Notes on generation–recombination noise: from the Langevin equation to a Ge:Hg photoconductor at 30 K

Conventions. The frequency f is positive and ω = 2πf. Angle brackets mean an average over the stationary state. For a fluctuation x(t) of zero mean I write K(s) = ⟨x(t) x(t+s)⟩ and use the one-sided spectrum

S_x(f) = 2 ∫ K(s) exp(−iωs) ds, with s from −∞ to ∞.

With this choice the integral of S_x over f from 0 to ∞ is ⟨x²⟩. The elementary charge is q.

Model. A p-type crystal of volume Ω holds A acceptors and D donors, with D < A. Each acceptor has one level and is either neutral or singly negative. All donors are positive, and there are no free electrons. The number of free holes is N. Neutrality then fixes the charge states: N + D acceptors are negative and A − D − N are neutral. Each neutral acceptor releases a hole at the rate e, by heat or by a photon. Each pair of a free hole and a negative acceptor recombines at the rate c.

PROBLEM 1. Steady state and relaxation time

Write down the total generation rate g(N) and recombination rate r(N). Find the steady hole number N0 and the time τ in which a small deviation ΔN = N − N0 decays.

Solution. I count the acceptors that can take part in each process:

g(N) = e (A − D − N)
r(N) = c N (N + D)

In the steady state g(N0) = r(N0), which I call g0 = r0. This is a quadratic equation,

c N0² + (cD + e) N0 − e (A − D) = 0,

and its positive root is

N0 = [ −(cD + e) + √((cD + e)² + 4ce(A − D)) ] / (2c).

For the mean motion dN/dt = g(N) − r(N), I expand to first order in ΔN. The constant terms cancel, which leaves d(ΔN)/dt = −ΔN/τ with

1/τ = r′(N0) − g′(N0) = e + c (D + 2N0).

If I insert N0, this rate becomes the square root in the formula above. It is positive, so the steady state is stable. The term 2N0 contains two equal parts: an extra hole adds a particle that can recombine, and it also leaves behind one more negative acceptor to recombine with.

PROBLEM 2. Strength of the random source

The mean equation has no noise. Add a source H(t) of zero mean,

d(ΔN)/dt = −ΔN/τ + H(t),

and find its spectrum S_H from the randomness of the single events.

Solution. I take a window Δt so short that N stays close to N0 within it. Events of each kind are taken to be independent, with the rates g0 and r0. The number n_g of generations in the window then follows a Poisson distribution of mean g0 Δt, and the number n_r of recombinations one of mean r0 Δt. The integral of H over the window is the part of the net change that the mean rates do not give:

h = (n_g − g0 Δt) − (n_r − r0 Δt).

A Poisson variable has a variance equal to its mean. The two counts are independent, so their variances add, although the counts themselves enter with opposite signs:

⟨h²⟩ = (g0 + r0) Δt.

Different windows are uncorrelated. A source with these two properties has the correlation function

⟨H(t) H(t+s)⟩ = (g0 + r0) δ(s),

because its double integral over one window returns (g0 + r0) Δt. The one-sided convention supplies a factor 2:

S_H = 2 (g0 + r0) = 4 g0.

The source is white, and both kinds of event contribute equally to it.

PROBLEM 3. From the source to the spectrum of N

Find S_N(f) in terms of g0 and τ.

Solution. The Langevin equation is linear with constant coefficients, so it acts on H as a filter. For a component proportional to exp(iωt) the equation reads

(iω + 1/τ) ΔN_ω = H_ω,

so the filter has the transfer function τ/(1 + iωτ). The spectrum is multiplied by the squared modulus of this function:

S_N(f) = S_H τ²/(1 + ω²τ²) = 4 g0 τ²/(1 + (2πfτ)²).

This is a Lorentzian in f. It has a plateau 4 g0 τ² at frequencies far below the corner f_c = 1/(2πτ), and half the plateau value at f_c. Far above f_c it tends to S_H/ω². In that limit the relaxation term drops out and N integrates the random source.

PROBLEM 4. The variance, and the Lorentzian in its usual form

(a) Obtain ⟨ΔN²⟩ from the spectrum, and check it without the spectrum.
(b) Evaluate it for the compensated crystal.
(c) Test (b) on a small model by summing its stationary distribution.

Solution. (a) With u = 2πfτ, the integral of 1/(1 + (2πfτ)²) over f from 0 to ∞ is (1/(2πτ)) (π/2) = 1/(4τ). Hence

⟨ΔN²⟩ = 4 g0 τ² · 1/(4τ) = g0 τ.

For the check I follow ΔN over a short step Δt: it becomes ΔN (1 − Δt/τ) + h, where h is independent of the earlier ΔN. To first order in Δt, the mean square changes by −2⟨ΔN²⟩ Δt/τ + (g0 + r0) Δt. In the stationary state this change is zero, and g0 = r0 then gives ⟨ΔN²⟩ = g0 τ again.

Replacing g0 τ in the spectrum gives the result I was after:

S_N(f) = 4 ⟨ΔN²⟩ τ / (1 + (2πfτ)²).

If the integral stops at a frequency F, the share of the variance collected is (2/π) arctan(2πFτ). At F = f_c this share is one half.

(b) I divide 1/τ by g0. For the part r′(N0) I use g0 = cN0(N0 + D), and for the part −g′(N0) = e I use g0 = e(A − D − N0). The result is a sum of three reciprocals:

1/⟨ΔN²⟩ = 1/N0 + 1/(N0 + D) + 1/(A − D − N0).

The terms belong to the free holes, the negative acceptors and the neutral acceptors. The smallest of the three populations has the largest term. If N0 is far smaller than both D and A − D, then ⟨ΔN²⟩ tends to N0. In all cases it is smaller than N0, because the other two terms are positive.

(c) Let P(N) be the stationary probability of N holes. Steps of N are by one, so in the stationary state the flow from N to N + 1 equals the flow back:

P(N) g(N) = P(N + 1) r(N + 1).

Repeated use of this relation gives, up to normalisation,

P(N) ∝ (e/c)^N / [ N! (N + D)! (A − D − N)! ].

I assume a small model with D = 100, A − D = 200 and the ratio e/c chosen so that g(N0) = r(N0) at N0 = 50. The sum over all N from 0 to A − D gives a variance of 30.0, and the formula of part (b) gives 30.0. They agree to within two percent. The sum uses the full rates g and r, while the formula uses their linear expansion about N0.

PROBLEM 5. Independent sites as a check of the method

Let M acceptors act independently. A neutral one becomes negative at the constant rate e, and a negative one becomes neutral at the constant rate k. Find the spectrum of the number N₋ of negative acceptors, first from the probabilities of one site and then from the Langevin result.

Solution. For one site let n = 1 if it is negative and n = 0 if it is neutral. The probability P₁ of n = 1 obeys

dP₁/dt = e (1 − P₁) − k P₁,

with the stationary value P = e/(e + k) and the relaxation time τ = 1/(e + k). If the site starts with n = 1, then after a time s it has n = 1 with the probability P + (1 − P) exp(−s/τ). The average of n(t) n(t+s) is P times this probability. Subtracting P² leaves

K(s) = P (1 − P) exp(−s/τ) for s ≥ 0.

K is even in s, so the spectrum is 4 times the integral of K(s) cos(ωs) over positive s. That integral gives P(1 − P) τ/(1 + ω²τ²). For M independent sites the spectra add:

S(f) = 4 M P (1 − P) τ / (1 + (2πfτ)²).

For the Langevin route I take g = e(M − N₋) and r = kN₋. The steady number is MP, the relaxation rate is e + k, and

⟨ΔN₋²⟩ = g0 τ = e M (1 − P)/(e + k) = M P (1 − P).

This is the binomial variance, and the spectrum of Problem 4 becomes the one just derived. The rates here are linear in N₋, so the first-order expansion left nothing out.

PROBLEM 6. From hole number to current

The crystal is a bar of length L between ohmic contacts, held at a constant voltage U. The holes have a fixed mobility μ. Show that S_I/I² = S_N/N0², where I is the mean current.

Solution. I cut the bar into m equal slices, each normal to the current. Slice j holds N_j = N0/m + δ_j holes, and the sum of all δ_j is ΔN. I take every slice as neutral and the hole current as equal in all slices at each moment. As many holes then enter a slice as leave it, so N_j changes by generation and recombination alone. Each slice obeys the Langevin equation with the same τ, and the sum over slices gives the equation for the whole bar.

A slice of length L/m has the resistance L²/(m² q μ N_j). The slices are in series:

R = (L²/(m² q μ)) Σ 1/N_j.

To first order, 1/N_j = m/N0 − m² δ_j/N0². The sum over j gives

R = (L²/(q μ N0)) (1 − ΔN/N0).

It does not matter in which slice the extra holes sit. At constant U the current is U/R, so

I = q μ N0 U/L² and ΔI/I = ΔN/N0.

A constant factor between two fluctuations enters their spectra squared. Hence

S_I(f)/I² = S_N(f)/N0² = 4 (⟨ΔN²⟩/N0²) τ / (1 + (2πfτ)²).

The premises are one carrier type, a fixed mobility, a constant voltage and small fluctuations. The noise of the hole velocities is left out here and is added in Problem 9.

PROBLEM 7. Hole number and lifetime in a Ge:Hg model at 30 K

Apply Problems 1 and 4 to a cube of Ge:Hg with an edge L = 1 mm under a steady photon flux. Is the release of holes at 30 K due to heat or to light?

Solution. I describe the mercury acceptors by the one-level model above, with assumed parameters throughout:

acceptor density N_A = 10¹⁵ cm⁻³
donor density N_D = 10¹³ cm⁻³
capture coefficient C = cΩ = 5 × 10⁻⁷ cm³/s
photoionisation cross-section σ = 10⁻¹⁵ cm²
photon flux Φ = 10¹⁸ cm⁻² s⁻¹, uniform in the crystal
level energy above the valence band edge E = 90 meV
level degeneracy factor γ = 4
density-of-states mass of the holes m* = 0.3 electron masses

The edge L is assumed as well. Photons release holes at the rate σΦ = 1000 s⁻¹ per neutral acceptor.

The thermal rate follows from detailed balance in the dark. For non-degenerate holes p = N_v exp(−(E_F − E_v)/kT), with N_v = 2(2πm*kT/h²)^(3/2), where E_F is the Fermi level, E_v the band edge and k here the Boltzmann constant. The ratio of neutral to negative acceptors is γ exp((E_v + E − E_F)/kT). I equate thermal release to capture, and the Fermi level cancels:

e_th = (C N_v/γ) exp(−E/kT) = 1.24 × 10⁻⁵ s⁻¹.

This is less than a millionth of the photon rate, so in the model light releases the holes. I keep both parts in e = σΦ + e_th.

I divide the quadratic equation of Problem 1 by the volume and solve it for the density p0 = N0/Ω:

p0 = 1.94 × 10¹¹ cm⁻³ and N0 = 1.94 × 10⁸.

The relaxation time is

τ = 1/[e + C(N_D + 2p0)] = 192 ns,

and the corner frequency is f_c = 827 kHz. The three reciprocals of Problem 4 give

⟨ΔN²⟩ = 1.91 × 10⁸, or 0.981 N0.

The root-mean-square fluctuation is 1.38 × 10⁴ holes, a relative value of 7.11 × 10⁻⁵.

PROBLEM 8. The current noise spectrum

The cube is held at an assumed voltage U = 1 V, and the holes have an assumed mobility μ = 3 × 10⁴ cm²/(V s). Find the current and its g-r spectrum.

Solution. The mean current is I = qμN0U/L² = 0.0933 mA. The plateau of the spectrum is

S_I(0) = 4 I² ⟨ΔN²⟩ τ/N0² = 3.39 × 10⁻²³ A²/Hz,

which is an amplitude of 5.82 pA/√Hz. With the Lorentzian factor I get

at 100 kHz: 3.34 × 10⁻²³ A²/Hz
at 1 MHz: 1.38 × 10⁻²³ A²/Hz
at 10 MHz: 2.30 × 10⁻²⁵ A²/Hz

Integrated over all frequencies, the g-r current noise has the root-mean-square value I √⟨ΔN²⟩/N0 = 6.63 nA.

A second form of the plateau serves as a check. A hole crosses the length L in the transit time t = L²/(μU) = 333 ns, and I = qN0/t. If I replace one factor I in the plateau by this expression, I find

S_I(0) = 4 q I G ⟨ΔN²⟩/N0, with G = τ/t = 0.577.

Holes are released at the mean rate g0 = ⟨ΔN²⟩/τ, so the mean charge moved through the circuit per released hole is I/g0 = q G N0/⟨ΔN²⟩.

PROBLEM 9. Neutrality and thermal noise

(a) Check the neutrality that Problem 6 used.
(b) Find the frequency at which the g-r noise has fallen to the thermal noise of the crystal.

Solution. (a) For the static dielectric constant of Ge I use ε = 16.2 (compiled value for 300 K, listed by the Ioffe Institute) and assume that it holds at 30 K too. The dielectric relaxation time is

τ_d = ε ε₀/(q μ p0) = 1.54 ns.

Two ratios matter. In a field that oscillates at ω, the displacement current is ωτ_d times the conduction current. At the corner ωτ = 1, so this ratio is τ_d/τ = 0.00798. Next, a density change p₁ that varies over the length L alters the field E₀ by about −E₀p₁/p0 at equal current. By Gauss's law this needs a space charge of order εε₀E₀p₁/(p0L). Relative to qp₁ that is εε₀E₀/(q p0 L) = τ_d/t = 0.00461. Both ratios are below one hundredth, so for such changes the slices are neutral to that order.

(b) I take the hole velocities to fluctuate as in equilibrium at 30 K, independently of N. Nyquist's theorem then gives for the conductance I/U

S_th = 4kT I/U = 1.55 × 10⁻²⁵ A²/Hz.

The g-r plateau is 219 times larger. The two spectra are equal where 1 + (f/f_c)² has this value:

f = f_c √(S_I(0)/S_th − 1) = 12.2 MHz.

There ωτ_d = 0.118, still below one fifth. Below this frequency the Lorentzian exceeds the thermal noise of the model crystal, and above it the thermal noise is the larger of the two.

The g-r spectrum S_I(f) is set against the thermal noise S_th of the same crystal, for T = 30 K, U = 1 V and Φ = 10¹⁸ cm⁻² s⁻¹. The g-r noise keeps to its plateau well below f_c, then bends down and meets the flat thermal level at 12.2 MHz.

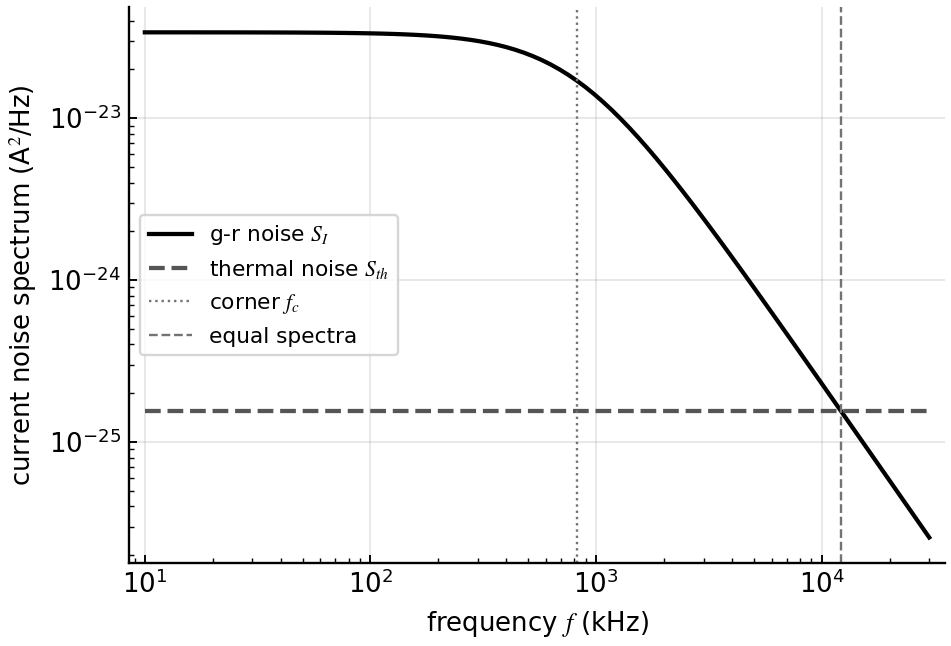

